# Lifetime of a gas destroyed in the upper atmosphere: the two-box model

## The model

A gas released at the ground and destroyed at high altitude must be carried to its sink before the sink can act. A single well-mixed box with emission rate $E$ and first-order loss rate $k$ has the steady content $E/k$ and contains no transport step. Two boxes are the smallest number that puts source and sink in different places.

We take a model of N₂O that leaves the exhaust of a deposition tool and is photolysed in the stratosphere. The model consists of five premises.

1. Box 1, the troposphere, and box 2, the stratosphere, hold fixed air masses $m_1$ and $m_2$, and each is well mixed. They contain masses $M_1$ and $M_2$ of the gas, with mass mixing ratios $c_i=M_i/m_i$. The *burden* is $B=M_1+M_2$.
2. The gas is emitted into box 1 at the mass rate $E$.
3. The gas moves upward at the rate $k_\uparrow M_1$ and downward at the rate $k_\downarrow M_2$.
4. Photolysis, $\mathrm{N_2O}+h\nu\rightarrow\mathrm{N_2}+\mathrm{O}$, removes the gas from box 2 at the rate $kM_2$. There is no loss in box 1.
5. The coefficients $k_\uparrow$, $k_\downarrow$ and $k$ are positive and constant in time. The gas changes neither the air flow nor the light field, so they are independent of the burden.

The mass balances of the two boxes are then

$$
\frac{dM_1}{dt}=E-k_\uparrow M_1+k_\downarrow M_2,\qquad
\frac{dM_2}{dt}=k_\uparrow M_1-(k_\downarrow+k)M_2 . \tag{1}
$$

Transport cancels in their sum:

$$
\frac{dB}{dt}=E-kM_2 . \tag{2}
$$

We let the gas travel with the air. Because the air masses are fixed, the same mass flow of air $\Phi$ crosses the boundary in each direction, and

$$
k_\uparrow=\frac{\Phi}{m_1},\qquad k_\downarrow=\frac{\Phi}{m_2},\qquad
p\equiv\frac{m_2}{m_1+m_2}=\frac{k_\uparrow}{k_\uparrow+k_\downarrow}. \tag{3}
$$

The net upward flow of the gas is $k_\uparrow M_1-k_\downarrow M_2=\Phi(c_1-c_2)$. With emission and photolysis switched off, Eq. (1) makes the difference $c_1-c_2$ decay at the rate $k_\uparrow+k_\downarrow$, which we call the mixing rate. An inert gas therefore ends with equal mixing ratios in the two boxes, and the fraction $p$ of it lies in the upper one.

## The steady state

The *lifetime* is defined as the steady burden divided by a constant emission rate, $T=B/E$. In the steady state Eq. (2) fixes the content of the upper box, and the second of Eqs. (1) then fixes that of the lower box:

$$
M_2=\frac{E}{k},\qquad
M_1=\frac{k+k_\downarrow}{k_\uparrow}\,M_2=\frac{E}{k_\uparrow}+\frac{k_\downarrow}{k_\uparrow}\,\frac{E}{k}. \tag{4}
$$

Adding the two and dividing by $E$ gives

$$
\boxed{\,T=\frac{1}{k_\uparrow}+\frac{1}{k}\left(1+\frac{k_\downarrow}{k_\uparrow}\right)=\frac{1}{k_\uparrow}+\frac{1}{pk}\,} \tag{5}
$$

Each term is a definite part of the burden. To destroy the gas as fast as it is emitted, the upper box needs the mixing ratio $c_2=E/(km_2)$. Filling both boxes to this mixing ratio takes the mass $E/(pk)$, which gives the second term, the *chemical term*. To carry the flow $E$ upward, the lower box needs in addition the excess $c_1-c_2=E/\Phi$. This excess has the mass $m_1E/\Phi=E/k_\uparrow$, which gives the first term, the *transport term*, and is independent of $k$.

The mixing ratios that follow from Eqs. (3) and (4) stand in the ratio

$$
\frac{c_2}{c_1}=\frac{k_\downarrow}{k_\downarrow+k}<1 . \tag{6}
$$

The sink thus depletes the box in which it acts. The share of the burden exposed to photolysis is $M_2/B=1/(kT)$, and by Eq. (5) this is smaller than the share $p$ of the air.

### Slow and fast destruction

The two terms of Eq. (5) are compared through a Damköhler number, defined here as the loss rate divided by the mixing rate:

$$
\mathrm{Da}=\frac{k}{k_\uparrow+k_\downarrow},\qquad
T=\frac{1}{k_\uparrow}\left(1+\frac{1}{\mathrm{Da}}\right). \tag{7}
$$

The transport term is $\mathrm{Da}$ times the chemical term. As $\mathrm{Da}\to0$ the mixing ratios become equal and $pkT\to1$. The atmosphere then acts as one box with the loss rate $pk$, the average of the local loss rate over all the air.

The lifetime falls monotonically as $k$ grows at fixed transport, and

$$
\lim_{k\to\infty}T=\frac{1}{k_\uparrow}. \tag{8}
$$

This is the *transport limit*. In it $M_2$ tends to zero while the product $kM_2$ stays equal to $E$. The return flow $k_\downarrow M_2$ vanishes, so $k_\downarrow$ drops out, and the whole burden $E/k_\uparrow$ waits in the lower box. Every finite $k$ gives $T>1/k_\uparrow$. By Eq. (7), the lifetime lies within a fraction $\varepsilon$ of the limit when $k\ge(k_\uparrow+k_\downarrow)/\varepsilon$, so the rate that photolysis must outrun is the mixing rate.

Logarithmic derivatives of Eq. (5), taken at fixed air masses, measure the response of the lifetime to the two processes:

$$
\left(\frac{\partial\ln T}{\partial\ln k}\right)_{\Phi}=-\frac{1}{1+\mathrm{Da}},\qquad
\left(\frac{\partial\ln T}{\partial\ln\Phi}\right)_{k}=-\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{9}
$$

They add to $-1$, because multiplying all three rates by a common factor divides $T$ by that factor. Control passes from photolysis to transport at $\mathrm{Da}=1$.

## The path of one molecule

For a single molecule each first-order coefficient is a probability per unit time. A stay in box 1 lasts $1/k_\uparrow$ on average and ends with a move upward. A stay in box 2 lasts $1/(k+k_\downarrow)$ on average and ends in photolysis with probability

$$
q=\frac{k}{k+k_\downarrow},
$$

or otherwise in a return to box 1. For competing first-order processes the length of a stay is independent of which process ends it.

The molecule is destroyed on its $n$th visit to the upper box with probability $q(1-q)^{n-1}$. The mean number of visits is

$$
\bar n=\sum_{n=1}^{\infty}nq(1-q)^{n-1}=\frac1q=1+\frac{k_\downarrow}{k}. \tag{10}
$$

Each visit is preceded by one stay in box 1, so the mean time from emission to destruction is

$$
\bar n\left(\frac{1}{k_\uparrow}+\frac{1}{k+k_\downarrow}\right)=\frac{k+k_\downarrow}{kk_\uparrow}+\frac1k=T . \tag{11}
$$

The ratio of burden to emission is therefore also the mean survival time of an emitted molecule. The two terms in the middle of Eq. (11) are the total times spent in the two boxes, and they equal $M_1/E$ and $M_2/E$ of Eq. (4).

The transport term $1/k_\uparrow$ is the mean time to the first arrival in box 2. The remainder, $1/(pk)$, is the mean survival time of a molecule that starts in box 2, with all its later stays in box 1 included. As $k\to\infty$, $\bar n\to1$ and the first arrival ends the path, which is Eq. (8) again.

## Time dependence in closed form

With $\mathbf M=(M_1,M_2)^{\mathsf T}$ and the unit vector $\mathbf e_1=(1,0)^{\mathsf T}$, Eq. (1) reads

$$
\frac{d\mathbf M}{dt}=-A\mathbf M+E\,\mathbf e_1,\qquad
A=\begin{pmatrix}k_\uparrow&-k_\downarrow\\-k_\uparrow&k_\downarrow+k\end{pmatrix}. \tag{12}
$$

The matrix has the trace $S=k_\uparrow+k_\downarrow+k$ and the determinant $kk_\uparrow$. Its characteristic polynomial is

$$
\lambda^2-S\lambda+kk_\uparrow=(\lambda-k_\uparrow)(\lambda-k)-k_\downarrow\lambda .
$$

This is positive at $\lambda=0$, negative at $\lambda=k_\uparrow$ and at $\lambda=k$, and positive for large $\lambda$. There are consequently two distinct positive roots, a slow rate $\lambda_s$ below both $k_\uparrow$ and $k$ and a fast rate $\lambda_f$ above both:

$$
\lambda_{f,s}=\tfrac12\left(S\pm\sqrt{S^2-4kk_\uparrow}\right). \tag{13}
$$

Since both are positive, every initial state relaxes to the steady state (4) under constant emission. The relaxation times $\tau_s=1/\lambda_s$ and $\tau_f=1/\lambda_f$ obey

$$
\tau_s+\tau_f=\frac{S}{kk_\uparrow}=T,\qquad \tau_s\tau_f=\frac{1}{kk_\uparrow}, \tag{14}
$$

so that

$$
\tau_{s,f}=\frac T2\left(1\pm\sqrt{1-\frac{4}{kk_\uparrow T^2}}\right). \tag{15}
$$

The lifetime is the sum of the two relaxation times and exceeds the slow one by $\tau_f$.

Now let a pulse be put into box 1 at $t=0$, with no further emission, and let $g_i(t)$ be the fraction of it found in box $i$. Each $g_i$ is a combination of the two exponentials. The initial values $g_1=1$, $g_2=0$ and the initial slopes $\dot g_1=-k_\uparrow$, $\dot g_2=k_\uparrow$ fix the coefficients:

$$
g_1=\frac{(\lambda_f-k_\uparrow)e^{-\lambda_st}+(k_\uparrow-\lambda_s)e^{-\lambda_ft}}{\lambda_f-\lambda_s},\qquad
g_2=\frac{k_\uparrow\left(e^{-\lambda_st}-e^{-\lambda_ft}\right)}{\lambda_f-\lambda_s}. \tag{16}
$$

The surviving fraction of the pulse is their sum,

$$
G(t)=\frac{\tau_se^{-t/\tau_s}-\tau_fe^{-t/\tau_f}}{\tau_s-\tau_f}. \tag{17}
$$

It starts with zero slope, because $\dot G=-kg_2$ and none of the pulse has yet reached the sink. At long times it decays with the time constant $\tau_s$. Its area is

$$
\int_0^\infty G\,dt=\frac{\tau_s^2-\tau_f^2}{\tau_s-\tau_f}=T, \tag{18}
$$

which recovers Eq. (5) from the transient. As $k\to\infty$, Eq. (14) gives $\tau_f\to0$ and $\tau_s\to1/k_\uparrow$, and $G$ becomes the single exponential $e^{-k_\uparrow t}$.

## Numbers for the model gas

We assume an upper box with the fraction $p=$ 0.1 of the air, an upward transfer rate $k_\uparrow=$ 0.05 yr⁻¹ and a photolysis rate $k=$ 0.1 yr⁻¹. These are round model parameters, and all the values below belong to the model. Equation (3) gives $k_\downarrow=k_\uparrow(1-p)/p=$ 0.45 yr⁻¹. The mixing rate is then 0.50 yr⁻¹, and $\mathrm{Da}=$ 0.20.

The transport term of Eq. (5) is 20 yr and the chemical term is 100 yr, so that $T=$ 120 yr. An emitted molecule visits the upper box 5.5 times on average. It spends a total of 110 yr in the lower box and 10 yr in the upper one. In the steady state the upper box holds 8.3 % of the burden, and $c_2/c_1=$ 0.818. The relaxation times are $\tau_s=$ 118.3 yr and $\tau_f=$ 1.7 yr.

The sensitivities (9) are −0.83 for photolysis and −0.17 for transport. Doubling $k$ shortens the lifetime to 70 yr, whereas doubling the air exchange $\Phi$ shortens it to 110 yr. Photolysis is thus the stronger control at these parameters.

The table lists the results for assumed values of $k$, given in its first column, at the same transport rates.

| $k$ (yr⁻¹) | $\mathrm{Da}$ | $T$ (yr) | $\tau_s$ (yr) | $\tau_f$ (yr) | $c_2/c_1$ |
|---|---|---|---|---|---|
| 0.01 | 0.020 | 1020.0 | 1018.0 | 1.96 | 0.978 |
| 0.1 | 0.20 | 120.0 | 118.3 | 1.69 | 0.818 |
| 0.5 | 1.0 | 40.0 | 39.0 | 1.03 | 0.474 |
| 5 | 10 | 22.0 | 21.8 | 0.183 | 0.0826 |
| 50 | 100 | 20.2 | 20.2 | 0.0198 | 0.00892 |
| $\infty$ | $\infty$ | 20.0 | 20.0 | 0 | 0 |

The tenfold increase of $k$ from the first row to the second divides the lifetime by 8.5. The tenfold increase from the fourth row to the fifth divides it by 1.09, because the upper box is already depleted and the supply from below sets the rate of destruction.

Equation (5) splits the lifetime into a chemical term and a transport term, and the figure shows both with their sum $T$ against $k$, at fixed $p=$ 0.1 and $k_\uparrow=$ 0.05 yr⁻¹. For slow photolysis $T$ follows the chemical term $1/(pk)$, and for fast photolysis it levels off at the transport limit of 20 yr. The two terms cross at $\mathrm{Da}=1$, where $k$ equals the mixing rate of 0.50 yr⁻¹ and the lifetime is twice the limit.

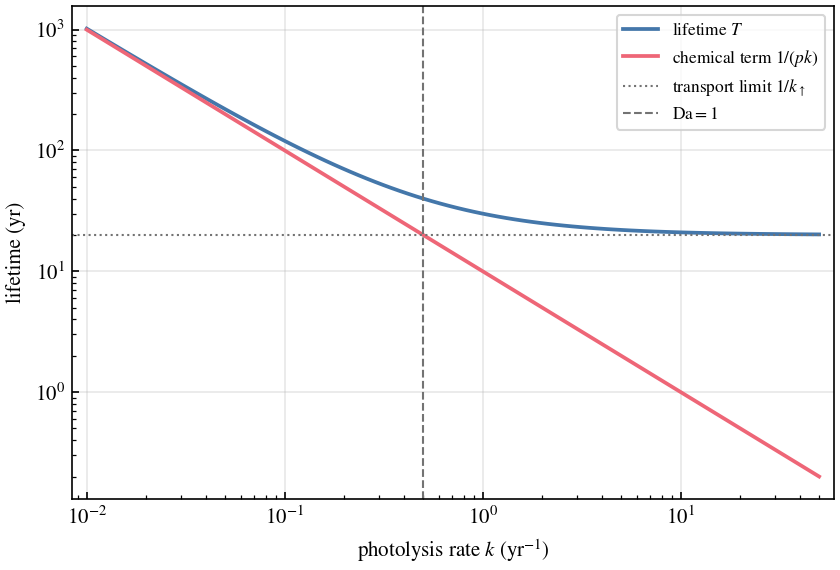

## Emission accounting over a finite horizon

Equation (1) is linear, so the burden due to one source is independent of all other sources. For a source that starts at $t=0$ it is the superposition of pulses

$$
B(t)=\int_0^t G(t-t')\,E(t')\,dt' .
$$

A constant source running for a time $H$ builds up the burden $E\,I(H)$, where

$$
I(H)=\int_0^HG\,dt=T-Q(H),\qquad
Q(t)=\frac{\tau_s^2e^{-t/\tau_s}-\tau_f^2e^{-t/\tau_f}}{\tau_s-\tau_f}. \tag{19}
$$

The same $I(H)$ is the time-integrated burden per unit mass of a single pulse. If each kilogram is assigned the same constant radiative forcing in either box, the forcing of the pulse integrated up to the horizon $H$ is proportional to $I(H)$.

A single box with the same lifetime has $I_1(H)=T(1-e^{-H/T})$ in place of Eq. (19). To compare the two, combine Eqs. (14), (17) and (19):

$$
TG-Q=\frac{\tau_s\tau_f}{\tau_s-\tau_f}\left(e^{-t/\tau_s}-e^{-t/\tau_f}\right)>0\qquad(t>0).
$$

Since $\dot Q=-G$, this inequality says that $\dot Q<-Q/T$. Integration from $Q(0)=T$ gives $Q(H)<Te^{-H/T}$, and hence $I(H)>I_1(H)$ at every finite positive horizon. The single box reproduces the steady burden and underestimates the burden on the way to it. For $H=$ 100 yr the model gives $I=$ 68.5 yr and $I_1=$ 67.8 yr, so $I$ exceeds $I_1$ by 0.89 %.

Let a plant send 1.0 × 10⁵ kg of the gas per year into an abatement unit that destroys the fraction $\eta=$ 0.9. The emission is then 1.0 × 10⁴ kg per year. The burden due to the plant reaches 6.85 × 10⁵ kg after 100 yr and tends to $ET=$ 1.20 × 10⁶ kg. Abatement multiplies both burdens by $1-\eta$ and leaves $T$ unchanged, since $T$ does not depend on $E$. With infinitely fast photolysis the same emission would still sustain the burden $E/k_\uparrow=$ 2.0 × 10⁵ kg.

## Comparison with a general network

The form of Eq. (5) holds for any finite number of well-mixed boxes under the following premises. The gas moves from box $j$ to box $i$ with a constant first-order coefficient $w_{ij}\ge0$, and every box can be reached from every other. It is emitted into box 1 and destroyed, with coefficient $k$, in a single box $d\ne1$.

Define the transport matrix by $L_{ij}=-w_{ij}$ for $i\ne j$ and $L_{jj}=\sum_{i\ne j}w_{ij}$. Its columns sum to zero, which expresses the conservation of mass in transport. The steady state obeys

$$
L\mathbf M+kM_d\,\mathbf e_d=E\,\mathbf e_1 , \tag{20}
$$

and summing the components gives $M_d=E/k$, as in Eq. (4).

The solution is built from two vectors that depend on transport alone. The first is the stationary distribution $\mathbf p$ of an inert gas, with $L\mathbf p=0$ and $\sum_ip_i=1$. For a network connected as assumed, the Perron–Frobenius theorem makes it unique and positive.

The second vector, $\mathbf y$, has $y_d=0$ and satisfies $(L\mathbf y)_i=\delta_{i1}$ for $i\ne d$. These equations contain the matrix $L'$ obtained by deleting row and column $d$ from $L$, which describes molecules that are removed on first arrival in box $d$. Every molecule arrives there eventually, so $e^{-L't}$ decays and $L'^{-1}=\int_0^\infty e^{-L't}\,dt$ exists. Thus $y_i$ is the mean time spent in box $i$ before the first arrival, and $\theta=\sum_iy_i$ is the mean first-passage time from source to sink.

Because the components of $L\mathbf y$ sum to zero, the remaining one is $(L\mathbf y)_d=-1$, and $L\mathbf y=\mathbf e_1-\mathbf e_d$. Substitution then shows that Eq. (20) is solved by

$$
\mathbf M=E\left(\mathbf y+\frac{\mathbf p}{kp_d}\right).
$$

The difference of two solutions would vanish in box $d$ and be annihilated by $L'$ in the other boxes, so this solution is unique. Summing its components gives the general statement

$$
\boxed{\,T=\theta+\frac{1}{p_dk}\,} \tag{21}
$$

The lifetime is the mean time to reach the sink plus the reciprocal of the loss rate averaged over the inert distribution. Fast destruction leaves the transport limit $\theta$.

For two boxes, $L'$ is the single number $k_\uparrow$, so that $\theta=1/k_\uparrow$ and $p_d=p$, and Eq. (21) becomes Eq. (5). Conversely, any network of this class has the same lifetime, at every $k$, as a two-box model with

$$
k_\uparrow^{\mathrm{eff}}=\frac1\theta,\qquad k_\downarrow^{\mathrm{eff}}=\frac{1-p_d}{p_d\,\theta}. \tag{22}
$$

### A stratosphere in two layers

As an example, divide box 2 into a dark layer $a$ and, above it, a layer $b$ in which photolysis has the rate $k_b$. The air flow $\Phi$ connects box 1 with $a$, and a flow $\Phi'$ connects $a$ with $b$. The equations for $\mathbf y$ require a unit flow of gas through each boundary:

$$
\Phi\left(\frac{y_1}{m_1}-\frac{y_a}{m_a}\right)=1,\qquad \Phi'\,\frac{y_a}{m_a}=1 .
$$

Solving for $y_1$ and $y_a$ and adding them gives

$$
\theta=\frac{m_1}{\Phi}+\frac{m_1+m_a}{\Phi'},\qquad p_b=\frac{m_b}{m_1+m_a+m_b}. \tag{23}
$$

We keep $m_1$ and $\Phi$ as before and assume $p_b=$ 0.01 and an upward transfer rate $\Phi'/m_a=$ 0.2 yr⁻¹. We choose $k_b=pk/p_b=$ 1.0 yr⁻¹, which leaves the air-averaged loss rate, and with it the chemical term of 100 yr, unchanged. Equation (23) gives $\theta=$ 75 yr, and Eq. (21) gives $T=$ 175 yr, against 120 yr for the undivided stratosphere. The additional 55 yr is the second term of Eq. (23), the mean time needed to go from the dark layer to the photolysing one. By Eq. (22), a two-box model with $k_\uparrow^{\mathrm{eff}}=$ 0.0133 yr⁻¹ and $k_\downarrow^{\mathrm{eff}}=$ 1.32 yr⁻¹ reproduces the lifetime of this three-box atmosphere for every value of $k_b$, including its transport limit of 75 yr.